Nucleation-limited regrowth velocity on exact (1 1 1)

RESULT

An amorphous layer crystallises on a (1 1 1) facet that has no ledges of its own. Islands one bilayer high, of height h, nucleate at rate I per area and time, and their circular ledges advance at speed u. On a large facet, successive filling of layers gives

v∞ = h (πIu²/3)^(1/3) / Γ(4/3) = C h (Iu²)^(1/3), with C = (π/3)^(1/3)/Γ(4/3) = 1.137.

If I and u follow Arrhenius laws with energies EI and Eu, and if h and both prefactors are independent of temperature, the activation energy of v∞ is (EI + 2Eu)/3.

Premises
1. Nucleation is a Poisson process, uniform in space and time. I and u are constant during growth and do not depend on h.
2. Local clock: once layer n covers a site, the wait for layer n+1 at that site is independent of earlier waits. It is distributed as if the whole of layer n had been completed at that moment.
3. The facet is a square of side L with opposite edges identified, so that all sites are equivalent.
4. Islands start with radius zero, except where a starting radius r0 is introduced.

Notation: K = πIu²/3; λ = (u/I)^(1/3); τ = h/v∞ = Γ(4/3) K^(−1/3); Q = IL³/u = (L/λ)³; p = πQ/8.

DIMENSIONAL ANALYSIS

Heights and lateral lengths can be rescaled separately, so v is proportional to h. The rate v/h must then be built from I (1/(length² time)) and u (length/time). A product I^a u^b has the dimension of a rate if b − 2a = 0 and a + b = 1, hence a = 1/3 and b = 2/3. With a facet size, a starting radius and an elapsed time t,

v = h (Iu²)^(1/3) Φ(L/λ, r0/λ, t/τ).

The exponents 1/3 and 2/3, and with them the activation energy, need no local clock, provided Φ has a finite nonzero limit for a large facet, small r0 and long time. The clock supplies the value C of that limit.

REGIMES AND CROSSOVERS

Facet size (r0 = 0, long time)
Small L: v = h I L² [1 − cQ + O(Q²)], with c = [√2 + ln(1 + √2)]/6 = 0.3826.
Large L: v = v∞ [1 − Δ/τ], with Δ ≃ (L/2u) · 4√(2/π) · p^(−5/2) e^(−p/3).
Crossover, where h I L² = v∞: L* = √C λ. There the full velocity is 0.690 v∞.

Starting radius (L → ∞, long time)
Here each nucleation event at once fills whatever is still open within r0 of its centre, whether or not the centre itself is open.
Small r0: v = v∞ [1 + r0/(uτ) + …].
Large r0: v = πhI r0² [1 + 2u/(πI r0³) + …].
Crossover of the two leading laws: r0* = λ √(C/π).

Elapsed time (L → ∞, r0 = 0, complete flat layer at t = 0)
Short t: mean thickness H = hKt³ [1 − 0.45 Kt³ + …].
Long t: H = h [t/τ − δ + o(1)], with δ = 1 − Γ(5/3)/[2Γ(4/3)²] = 0.434.
Crossover of the leading laws hKt³ and ht/τ: t* = τ Γ(4/3)^(−3/2) = 1.19 τ.

Nucleation rate and ledge speed (r0 ≪ L, long time)
The limits above combine as follows.
I rising at fixed u: v ∝ I, then I^(1/3), then I. The crossovers are I₁ = C^(3/2) u/L³ and I₂ = (C/π)^(3/2) u/r0³.
u rising at fixed I: v = πhI r0², then v ∝ u^(2/3), then v = hIL². The crossovers are u₁ = (π/C)^(3/2) I r0³ and u₂ = C^(−3/2) I L³.
The corrections are those listed for L and r0, with Q and r0/λ expressed through I and u.

Bilayer height
v is linear in h throughout, without a crossover.

Temperature
The apparent activation energy E = −d ln v/d(1/kBT) is
small facet: E = EI − cQ(EI − Eu) + …;
large facet, small r0 independent of temperature: E = (EI + 2Eu)/3 + [r0/(uτ)](EI − Eu)/3 + ….
For EI > Eu, Q rises on heating, so a given facet moves from the first law towards the second. It reaches the crossover at a finite temperature T* if the right-hand side below is positive. If L*₀ is the crossover size at temperature T₀, T* then obeys

1/T* = 1/T₀ + kB ln[(L/L*₀)³]/(EI − Eu).

PROOFS

Filling law. A site is still open at time t if no nucleus has formed close enough to reach it. A nucleus formed at time t′ reaches it from distances up to u(t − t′). The expected number of such nuclei on a large facet is

N(t) = I ∫₀ᵗ πu²(t − t′)² dt′ = Kt³.

The Poisson probability of none is e^(−Kt³). Nuclei counted in areas already covered do no harm: by the triangle inequality their discs stay inside the disc that covers them. The mean wait is

∫₀^∞ e^(−Kt³) dt = Γ(4/3) K^(−1/3) = τ.

By premise 2 the waits add as independent equal variables, so the law of large numbers gives v∞ = h/τ.

Finite facet. Put s = 2ut/L and measure distances in units of L/2. The area within distance s of a site is πs² for s ≤ 1. For 1 ≤ s ≤ √2, four segments of area s² arccos(1/s) − √(s² − 1) each are missing. Beyond √2 the area is 4. Integration over s gives N = (p/π)G(s), where

G = πs³/3 for s ≤ 1,
G = πs³/3 − M(s) for 1 ≤ s ≤ √2,
G = 4(s − 2c) for s ≥ √2,
M(s) = (4/3)[s³ arccos(1/s) − 2√(s² − 1)·s + arcosh s].

Here 2c is the mean distance from the centre of the square to its points. In polar coordinates it equals (2/3)∫ sec³θ dθ from 0 to π/4, which is [√2 + ln(1 + √2)]/3. The velocity follows from v = h/τ_L with τ_L = (L/2u) ∫₀^∞ e^(−N) ds.

Small L. The range s > √2 contributes (π/4p) exp[−4p(√2 − 2c)/π] = π/(4p) − √2 + 2c + O(p). The range s < √2 contributes √2 + O(p). The sum is π/(4p) + 2c + O(p), so τ_L = 1/(IL²) + cL/u + O(IL⁴/u²). Its inverse gives the stated velocity.

Large L. The integrals for τ_L and τ differ only for s > 1. With x = s − 1 small, M ≃ 4√(2π) x^(5/2)/Γ(7/2), and the exponential is e^(−p/3) e^(−px) to leading order. Therefore

Δ ≃ (L/2u) e^(−p/3) [4p√(2/π)/Γ(7/2)] ∫₀^∞ x^(5/2) e^(−px) dx.

The integral equals Γ(7/2) p^(−7/2), which gives the stated Δ. A bound valid for every L follows from the fact that the area within reach is at least πL²/4 once t > L/2u:

0 ≤ τ_L − τ ≤ 4e^(−p/3)/(πIL²).

The finite-facet velocity v = h/τ_L, with N = (p/π)G(s), is plotted in units of v∞ against L/λ for r0 = 0 and long times, together with the leading laws for small and large facets. The full result stays below both laws and passes from hIL² to v∞ as the facet grows. At their crossover L* = √C λ it is 0.690 v∞.

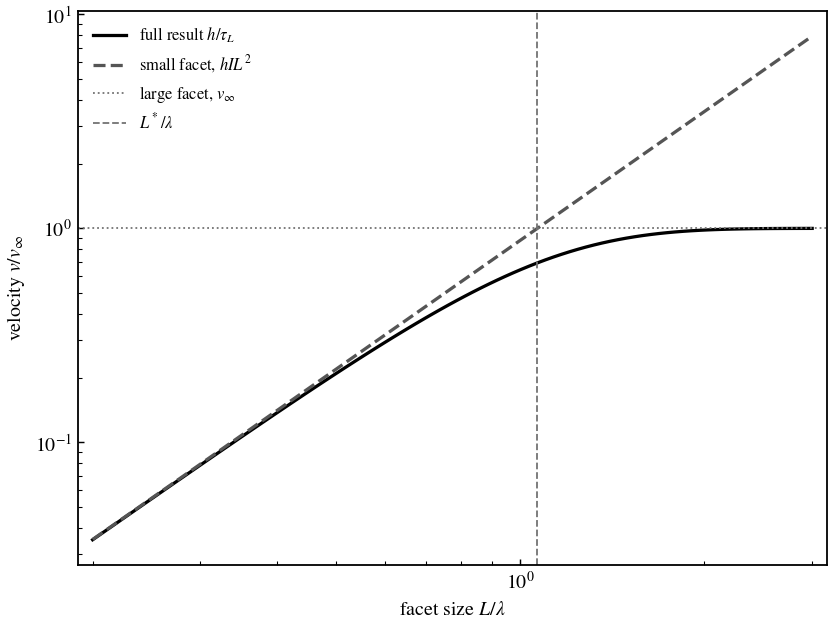

Starting radius. The expected number becomes N = (πI/3u)[(r0 + ut)³ − r0³] = Kt³ + πI r0 u t² + πI r0² t. For small r0 the first-order change of the mean wait is −πI r0 u ∫₀^∞ t² e^(−Kt³) dt = −πI r0 u/(πIu²) = −r0/u. For large r0 the linear term dominates, with rate α = πI r0². The quadratic term changes the mean wait 1/α by −2πI r0 u/α³, a relative change of −2u/(πI r0³). Inverting both waits gives the stated velocities.

Elapsed time. The mean number of layers over a site is the sum over n of the probability that n waits fit into t. The first layer contributes 1 − e^(−Kt³) = Kt³ − K²t⁶/2 + …. The second contributes, to leading order,

3 ∫₀ᵗ Kt′² K(t − t′)³ dt′ = 0.050 K²t⁶.

The third begins at order t⁹. The sum is Kt³ − 0.45 K²t⁶ + …. For long times the renewal theorem applies, since the wait has a continuous density and a finite second moment m₂ = Γ(5/3)K^(−2/3). The mean number tends to t/τ + m₂/(2τ²) − 1, which is t/τ − δ.

Activation energies. Taking −d/d(1/kBT) of ln(Iu²)/3 gives (EI + 2Eu)/3. The corrections follow from Q ∝ exp[−(EI − Eu)/kBT] and, at fixed r0, r0/(uτ) ∝ (I/u)^(1/3). The crossover temperature follows from L* ∝ (u/I)^(1/3).

NUMBERS FOR A MODEL FACET

Take a (1 1 1) facet of side L = 1000 nm in a patterned region, annealed at 800 K. The model parameters are assumed: h = 0.3 nm, I = 10⁸ cm⁻² s⁻¹ and u = 10 nm/s at this temperature, r0 = 1 nm, EI = 3.5 eV and Eu = 2.5 eV. All results below belong to this model.

Scales: λ = 215 nm, τ = 18.9 s, L* = 230 nm. The facet side exceeds L* by a factor of 4.35.

Velocity: v∞ = 0.0158 nm/s. The finite side lengthens the filling time by a fraction of at most 1.4 × 10⁻⁷. The starting radius raises the velocity by the fraction r0/(uτ) = 0.0053 to first order.

Small facet for comparison: with side 100 nm, Q = 0.10, and the two-term law gives v = 0.00289 nm/s.

Crossovers at the given L and r0: I₁ = 1.21 × 10⁶ cm⁻² s⁻¹ and I₂ = 2.18 × 10¹⁴ cm⁻² s⁻¹; u₁ = 4.59 × 10⁻⁶ nm/s and u₂ = 825 nm/s. The assumed I and u lie between their respective crossovers, in the range of the 1/3 and 2/3 powers.

Temperature: the activation energy of v∞ is 2.83 eV. At 850 K the law gives v∞ = 0.178 nm/s. On cooling, the facet reaches its crossover at T* = 613 K.

Regrowth time: at 800 K the long-time line reaches a mean thickness of 50 nm after 3166 s, of which the initial lag δτ makes up 8.22 s.